Appendix: The anisotropic Kondo model at the Toulouse point

1. Model and conventions

We set ħ = k_B = 1 until Section 7. A spin-1/2 impurity at x = 0 couples to one channel of noninteracting electrons. The incoming and outgoing waves of this channel are joined into right-moving fields c_σ(x), σ = ↑, ↓, with linear dispersion and velocity v on a line of length L. Energies are measured from the Fermi level, and the density of states per spin and unit length is ρ = 1/(2πv). The Hamiltonian is

H = −iv Σ_σ ∫ c_σ† ∂ₓc_σ dx + J_z S_z s_z(0) + (J_⊥/2)[S₊ c↓†(0) c↑(0) + h.c.] − h S_z.   (1)

Here S± = S_x ± iS_y, s_z = (c↑†c↑ − c↓†c↓)/2, and J_z > 0 is antiferromagnetic. The Zeeman energy h = gμ_B B favours S_z = +1/2 when positive. It acts on the impurity alone until Section 6.

Two limits are premises of the derivation. First, L → ∞, so that terms of order v/L are dropped. Second, the contact is smeared over a length a, which defines a cutoff D = v/a, and D → ∞ is taken at fixed temperature T, field h and level width Γ (defined in Section 4). The results therefore describe T, |h|, Γ ≪ D.

For J_⊥ = 0 and fixed S_z, an electron sees a narrow potential W(x) of integrated strength ±J_z/4. The equation −iv ∂ₓc + Wc = Ec shows that crossing it multiplies the wave by exp(−i∫W dx/v). Writing this factor as exp(∓2iδ) defines the phase shift, which in this regularisation is

δ = J_z/(8v) = πρJ_z/4.   (2)

We take 0 ≤ δ ≤ π/2.

2. Bosonisation

For each spin introduce boson modes b_qσ with q = 2πn/L, n = 1, 2, …, and the field

φ_σ(x) = Σ_q w_q [b_qσ exp(iqx) + b_qσ† exp(−iqx)],   w_q = √(2π/(qL)) exp(−aq/2).

Its commutator is [φ_σ(x), φ_σ(y)] = 2i arctan((x − y)/a), which tends to iπ sgn(x − y) as a → 0. For a linear band the bosonisation identities state that

c_σ(x) = F_σ exp(iφ_σ(x))/√(2πa),   :c_σ†c_σ: = ∂ₓφ_σ/(2π),   (3)

and that the kinetic energy is Σ_σ Σ_q vq b_qσ†b_qσ. Colons denote normal ordering. The Klein factors F_σ are unitary, lower the number of σ electrons by one, commute with the bosons and anticommute between different spins.

Form the charge field (φ↑ + φ↓)/√2 and the spin field φ = (φ↑ − φ↓)/√2, the latter with modes b_q. The transformation is orthogonal, so the two fields are independent and have the same commutator as before. From (3),

s_z = √2 ∂ₓφ/(4π),   c↓†c↑ = F exp(i√2 φ)/(2πa),   F = F↓†F↑.

The charge field does not couple to the impurity and is omitted from here on. With J_z = 8vδ, the rest of (1) becomes

H = H₀ + (2√2 vδ/π) S_z ∂ₓφ(0) + (J_⊥/(4πa))[S₊ F exp(i√2 φ(0)) + h.c.] − h S_z,   (4)

where H₀ = Σ_q vq b_q†b_q.

3. The unitary rotation

Let U = exp(−iλ S_z φ(0)), with λ real. It commutes with S_z. The commutators [S_z, S₊] = S₊ and [φ(0), b_q] = −w_q give

U S₊ U† = S₊ exp(−iλφ(0)),   U b_q U† = b_q + iλ w_q S_z.

Insert the second relation into H₀ and use ∂ₓφ(0) = i Σ_q q w_q (b_q − b_q†). The term quadratic in λ is a constant because S_z² = 1/4, so

U H₀ U† = H₀ − λv S_z ∂ₓφ(0) + const.

The rotation shifts ∂ₓφ(0) by a multiple of S_z, so the longitudinal term of (4) also changes by a constant. The choice λ = 2√2 δ/π then cancels that term. Dropping constants,

H′ = U H U† = H₀ + (J_⊥/(4πa))[S₊ F exp(iκφ(0)) + h.c.] − h S_z,   (5)

with κ = √2 − λ = √2 (1 − 2δ/π).

The meaning of κ follows from the ground-state correlator of H₀ at time separation t,

⟨φ(0,t)φ(0,0) − φ(0,0)²⟩ = ∫₀^∞ (dq/q) exp(−aq)[exp(−iqvt) − 1] = −ln(1 + iDt).

Gaussian averaging gives ⟨exp(iκφ(0,t)) exp(−iκφ(0,0))⟩ = (1 + iDt)^(−2α). The spin-flip operator thus has scaling dimension

α = κ²/2 = (1 − 2δ/π)².

The exponential in (5) has the form of the fermion field in (3) when κ = 1. This condition defines the Toulouse point:

α = 1/2,   δ = (π/2)(1 − 1/√2),   ρJ_z = 2 − √2.   (6)

4. Refermionisation

Set d = S₋ and d† = S₊. Then {d, d†} = 1, d² = 0 and S_z = d†d − 1/2. The operator d commutes with F and φ, whereas two fermions must anticommute. We therefore introduce K = −2S_z, which obeys K² = 1, KS± = −S±K and S₊K = S₊, and define

f(x) = K F exp(iφ(x))/√(2πa).

The product KF is unitary and commutes with the bosons, so it serves as a Klein factor. By the identities of Section 2 read in reverse, f is a right-moving fermion with kinetic energy H₀. The factor K makes f and f† anticommute with d, and S₊K = S₊ gives S₊ F exp(iφ(0)) = √(2πa) d†f(0). At κ = 1, equation (5) is therefore

H′ = −iv ∫ f† ∂ₓf dx + V[d†f(0) + f†(0)d] − h(d†d − 1/2),   V = J_⊥/√(8πa).   (7)

This is a noninteracting resonant level at energy −h. Eliminating f from the equations of motion gives the level's Green function G(z) = 1/(z + h − Σ(z)). The self-energy, integrated symmetrically over the band, is

Σ(z) = ρV² ∫ dξ/(z − ξ) = −iΓ sgn(Im z),

Γ = πρV² = J_⊥²/(16πva) = (π/4)(ρJ_⊥)² D.   (8)

The spectral function is a Lorentzian of half-width Γ at half maximum:

A(ω) = (Γ/π)/[(ω + h)² + Γ²].   (9)

The one-particle determinant det(z − H′) equals that of the free band times z + h − Σ(z). The impurity thus changes the density of states by −(1/π) Im ∂_ω ln(ω + h + iΓ), which is A(ω). Since U preserves the spectrum and S_z, the impurity thermodynamics and magnetisation of (1) are those of (7).

5. Susceptibility, entropy and specific heat

The magnetisation m = ⟨S_z⟩ = ⟨d†d⟩ − 1/2 is the symmetric sum T Σ_n G(iω_n) over the Matsubara frequencies ω_n = (2n + 1)πT. Pairing opposite frequencies gives

m = 2T Σ_{n≥0} h/[(ω_n + Γ)² + h²] = (1/π) Im ψ(1/2 + (Γ + ih)/(2πT)),

where ψ is the digamma function. Put u = Γ/(2πT) and use ψ′(z) = Σ_{n≥0} 1/(n + z)². The local susceptibility χ = (gμ_B)² ∂m/∂h at h = 0 is

χ = (gμ_B)² ψ′(1/2 + u)/(2π²T).   (10)

For T ≫ Γ, ψ′(1/2) = π²/2 gives the Curie law χ = (gμ_B)²/(4T) of a free spin. For T → 0, the limit uψ′(1/2 + u) → 1 gives the finite value

χ(0) = (gμ_B)²/(πΓ).   (11)

The impurity entropy, defined as the total entropy minus that of the free band, is

S_imp = ∫ A(ω) η(ω/T) dω,   η(y) = ln(1 + exp(−y)) + y/(exp(y) + 1).   (12)

The entropy η of one fermion level is even in y and decreases with |y| from η(0) = ln 2 to zero. Hence S_imp increases with T, lies between 0 and ln 2, and at h = 0 tends to ln 2 as Γ/T → 0.

To evaluate (12), note that the Lorentzian (9) satisfies ∂²A/∂Γ² = −∂²A/∂h², so S_imp obeys the same equation. The Maxwell relation ∂S_imp/∂h = ∂m/∂T then gives

∂²S_imp/∂Γ² = −∂²m/∂T∂h.

At h = 0 the entropy is a function of u. Inserting (10) and cancelling a factor 1/(2πT)² leaves

d²S_imp/du² = 2 d[uψ′(1/2 + u)]/du.

One integration gives dS_imp/du = 2uψ′(1/2 + u) − 2, where the constant is fixed because S_imp stays bounded as u → ∞. A second integration, by parts, gives

S_imp = 2[uψ(1/2 + u) − u − ln Γ_E(1/2 + u)] + ln 2π.   (13)

Here Γ_E is Euler's gamma function, and the constant follows from S_imp = ln 2 at u = 0 with Γ_E(1/2) = √π. The specific heat C = T ∂S_imp/∂T = −u dS_imp/du is

C = 2u[1 − uψ′(1/2 + u)].   (14)

For T ≫ Γ, the slope −2 at u = 0 gives S_imp ≈ ln 2 − Γ/(πT). For T ≪ Γ we use the Stirling expansions

ψ(1/2 + u) = ln u + 1/(24u²) + …,

ln Γ_E(1/2 + u) = u ln u − u + (1/2) ln 2π − 1/(24u) + ….

The growing and constant terms cancel in (13), leaving S_imp ≈ 1/(6u). The entropy of the spin is thus removed completely as T → 0, with

S_imp ≈ C ≈ γT,   γ = π/(3Γ).   (15)

6. Wilson ratio

Define R = (4π²/3) χ(0)/[(gμ_B)²γ]. This normalisation gives R = 1 for the free band, whose susceptibility and specific-heat coefficient per unit length are (gμ_B)²ρ/2 and 2π²ρ/3. Equations (11) and (15) give the local Wilson ratio

R_loc = (4π²/3) × 1/(πΓ) × 3Γ/π = 4,   (16)

independent of J_⊥.

Now let the field also act on the electrons, with the same g, over a long interval centred on the impurity. This adds −h∫s_z dx to (4). Writing H₀ = (v/(4π)) ∫ :(∂ₓφ)²: dx and completing the square shows that the shift φ → φ + hx/(√2 v) within the interval removes the new term. What remains is the Pauli energy of the band, −ρh²/4 per unit length.

The shift leaves φ(0), and hence the spin-flip term, unchanged. In the longitudinal term it produces (2δ/π)hS_z, so the impurity sees the field h(1 − 2δ/π) = √α h. The impurity contribution to the uniform susceptibility is therefore αχ. At the Toulouse point this is χ/2, and the Wilson ratio formed with it is 2.

7. Numerical illustration

Consider a model spin-1/2 defect in a metal line, with an assumed cutoff D = 1 eV and an assumed transverse coupling ρJ_⊥ = 0.02. Its longitudinal coupling is assumed to lie at the Toulouse point, ρJ_z = 0.586 or δ = 0.460 rad, and h = 0. With k_B restored, (8) gives Γ = 0.314 meV, or Γ/k_B = 3.65 K, and (15) gives γ = πk_B²/(3Γ) = 3.97 × 10⁻²⁴ J/K². Equations (13), (14) and (10) yield the following values for the model.

k_BT/Γ ; T (K) ; S_imp/(k_B ln 2) ; C/k_B ; k_BTχ/(gμ_B)²
0.03 ; 0.109 ; 0.0451 ; 0.0310 ; 0.00952
0.1 ; 0.365 ; 0.145 ; 0.0933 ; 0.0309
0.3 ; 1.09 ; 0.361 ; 0.175 ; 0.0798
1 ; 3.65 ; 0.673 ; 0.160 ; 0.158
3 ; 10.9 ; 0.865 ; 0.0827 ; 0.211
10 ; 36.5 ; 0.956 ; 0.0295 ; 0.237

At the highest temperature listed k_BT/D = 0.0031, so the premise k_BT, Γ ≪ D is met throughout. On cooling, the last column falls from near the free-spin value 1/4 towards zero, and the entropy falls from near k_B ln 2 towards zero. The entropy passes through (k_B/2) ln 2 at k_BT = 0.508 Γ, that is at 1.85 K. The specific heat peaks at k_BT = 0.478 Γ, or 1.74 K, with height 0.187 k_B. Between 36.5 K and 0.365 K, the two decades centred on Γ/k_B, the model defect loses 81 percent of its entropy k_B ln 2.

The temperature enters S_imp/k_B, C/k_B and k_BTχ/(gμ_B)² only through k_BT/Γ at the Toulouse point with h = 0, so the curves of (13), (14) and (10) plotted against this ratio hold for any J_⊥ with k_BT, Γ ≪ D. On cooling, the entropy and k_BTχ/(gμ_B)² leave their free-spin values ln 2 and 1/4 and fall to zero in a single smooth crossover. The specific heat forms one broad peak at k_BT = 0.478 Γ, where the entropy is steepest on the logarithmic temperature axis.

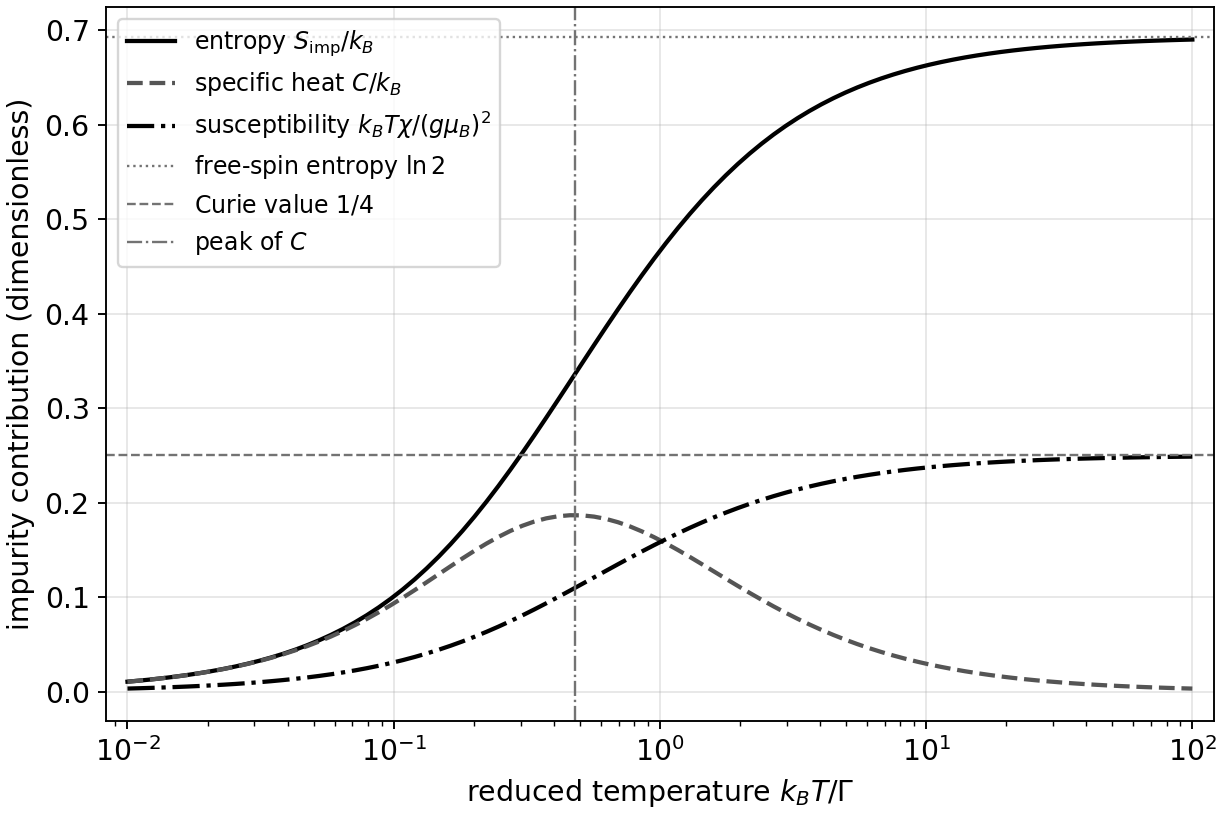

